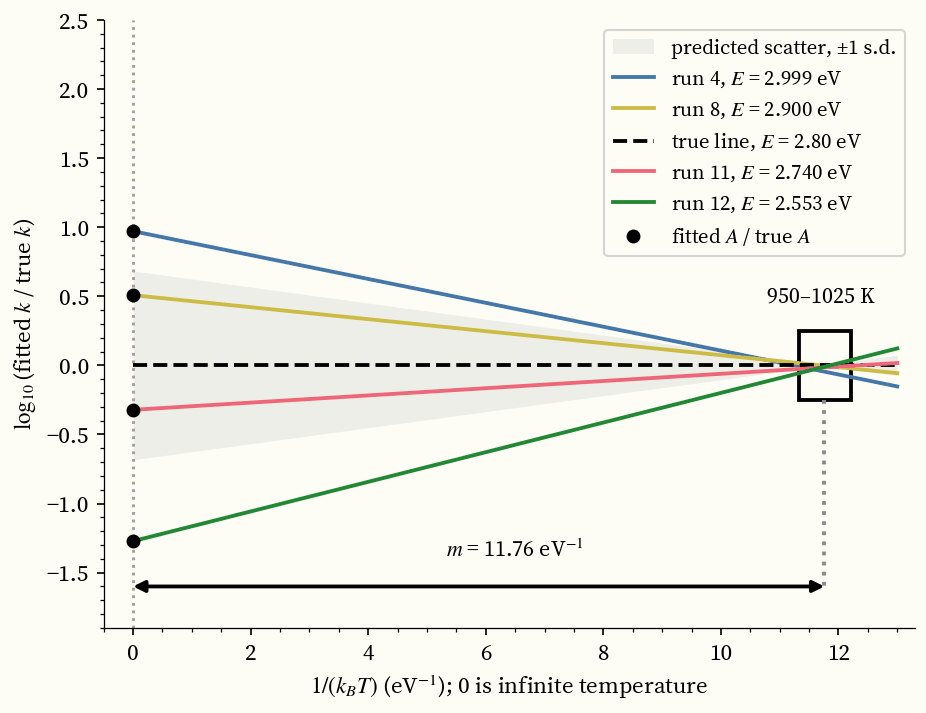

**Exercise**

A gallium adatom sits on GaN(0001) and leaves with rate constant $k=A\,e^{-E/(k_BT)}$, so its mean wait is $1/k$. Read $A$ as its number of escape attempts per second.

In a simulation with rough, rounded parameters, this surface is measured repeatedly. It always has the same barrier and the same prefactor, $10^{14}\ \mathrm{s^{-1}}$. Each run measures $k$ at six temperatures inside the box, with independent errors of equal size in $\ln k$, and fits a straight Arrhenius line. Four fits are drawn relative to the truth. Let $x=1/(k_BT)$.

1. The adatom starts on a surface at $x=13\ \mathrm{eV^{-1}}$. Find the temperature, the true mean wait, and the waits predicted by runs 4 and 12.
2. It is still there when the surface is warmed to the point where runs 4 and 12 predict the same wait. Find this temperature and the true mean wait from then on.
3. At that point, how do the two runs differ in the mean number of attempts the adatom needs? Check your answer with the barriers.
4. All runs are repeated in a narrow window centred on $x=10\ \mathrm{eV^{-1}}$, with the same kind of errors. Near what temperature will many fitted lines now lie closest together? What would a crossing caused by real compensation between different surfaces do instead, if noise were negligible?

**Solution**

**1.** The temperature is $T=1/(13k_B)\approx 893$ K. The true rate constant is $10^{14}e^{-2.80\times13}\approx0.0155\ \mathrm{s^{-1}}$, a wait of about 64 s. At the right end of the lines, blue lies near $-0.15$ and green near $+0.12$. Run 4 therefore predicts $64\times10^{0.15}\approx90$ s, and run 12 predicts $64\times10^{-0.12}\approx49$ s.

**2.** Blue and green cross near $x=11.6\ \mathrm{eV^{-1}}$, or 1000 K. The true rate constant there is $10^{14}e^{-2.80\times11.6}\approx0.78\ \mathrm{s^{-1}}$. Escape at a constant rate has no memory, so the time already spent on the surface doesn't count: the mean further wait is about 1.3 s.

**3.** The mean number of attempts is $A/k$. At the crossing both runs have the same $k$, so the ratio is that of their prefactors. The black dots at $x=0$ lie near $0.97$ and $-1.27$, which gives $10^{2.24}\approx170$. Run 4 has the adatom try about 170 times as often, with each try that much less likely to succeed. The barriers agree within reading accuracy: $e^{(2.999-2.553)\times11.6}\approx180$.

The adatom has only one attempt rate. The wait is well determined because it was measured here; the split into attempts and barrier rests on a long extrapolation to $x=0$.

**4.** Noise shifts a fitted line slightly and, independently, tilts it about the centre of its data. The narrowest place therefore moves with the window, to $x\approx10\ \mathrm{eV^{-1}}$, or 1160 K. A crossing that belonged to the surfaces would stay at its own temperature. Moving the window can thus separate the two.